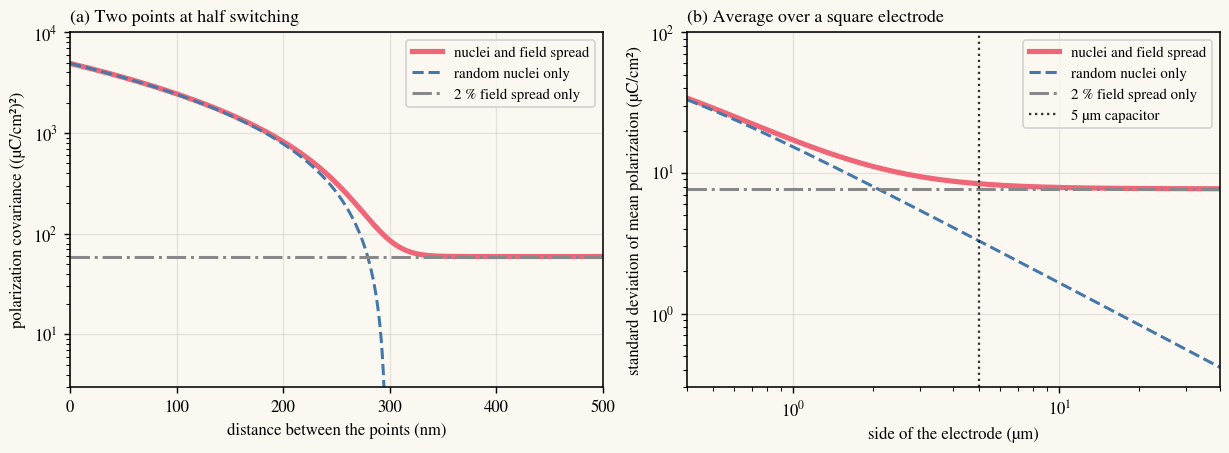

> **Q:** My 5 µm ferroelectric capacitors disagree with one another when I stop the field halfway through switching. I was going to make them larger so the randomness averages out. Can this plot tell me whether that will work?

**A:** Yes, and for the case drawn it says to work on the field instead. Start at the dotted line in panel (b) and follow the salmon curve to the right edge. The side grows eightfold and the area 64-fold, yet the spread between capacitors barely moves. The blue dashed curve, over the same stretch, keeps falling. So one source of randomness averages out and the other survives.

Panel (a) shows why. These are model curves for a film like lead zirconate titanate, with rough typical inputs. Reversed domains grow as discs from randomly placed nuclei that are there from the start. By half switching, each wall has travelled some distance $R$, so a point's state depends only on nuclei within $R$ of it. Two points more than $2R$ apart have no such nucleus in common, and since the nuclei are placed independently, the covariance is then exactly zero. On a logarithmic axis, that zero is the blue curve's plunge out of the frame. Read the distance where it happens and halve it: that is how far the walls have run.

The grey line has no such end. It assumes that the field differs by 2 % (standard deviation) from one capacitor to the next but is uniform within each. Wall speed depends steeply on field, so 2 % in field becomes about 8 % in speed. In a capacitor with a slightly high field, *every* point tends to switch early, however far apart the points are. Adding area only adds more points with the same bias.

**Why such a low line wins**

At zero distance the covariance is 4900 (µC/cm²)², while the grey floor is only about 60. But an electrode averages over all pairs of points, so reach counts as well as height:

- **Nuclei:** integrated over all separations, the blue curve is worth its full height of 4900 over a patch of just 0.057 µm². Your electrode covers 25 µm², so the variance of its mean polarization is about $4900\times0.057/25\approx11$ (µC/cm²)².
- **Field:** the floor applies to every pair, so all 60 survives.

Take the square root of 11 and compare it with the height at which the blue curve meets the dotted line. The two panels are telling the same story.

**The decision**

Variances of independent causes add. Here are your options, as standard deviations of the mean polarization:

| Choice | Estimate (µC/cm²) |
|---|---|
| Leave things alone | $\sqrt{60+11}\approx8.4$ |
| Remove all nucleation noise with a huge electrode | $\sqrt{60}\approx7.7$ |
| Keep 5 µm, halve the field spread to 1 % | $\sqrt{60/4+11}\approx5.1$ |

The last line uses the fact that, for small spreads, the field's contribution to the variance goes as the square of the field spread. Halving that spread does far more than any increase in area.

For other sizes, find where blue and grey cross in panel (b). To the left of that side length, nucleation is the larger source and extra area pays off well. To the right, the field spread is the larger one, and more area brings less and less.

**Before you apply this to your own devices**

The 2 % is an assumed value, and the nucleus density is uncertain, so your crossing may sit elsewhere. To locate it, measure many capacitors at each of several sizes, all at the same time after the field is applied. Plot the variance against 1/area, using sides well above $2R$. If whole capacitors differ equally at every size, you should get a straight line: the slope gives the nucleation part, and the intercept is what no electrode size can remove. In the figure that remainder comes from the field alone; in real devices, differences in temperature or average nucleus density can add to it. So a large intercept rules out bigger electrodes as the cure, but check which property varies before you set about fixing the field.

Don't replace "many capacitors" with many cycles of one capacitor. If its nuclei stay put, this model makes it switch through the same pattern every time, and you would miss the very spread you're trying to explain.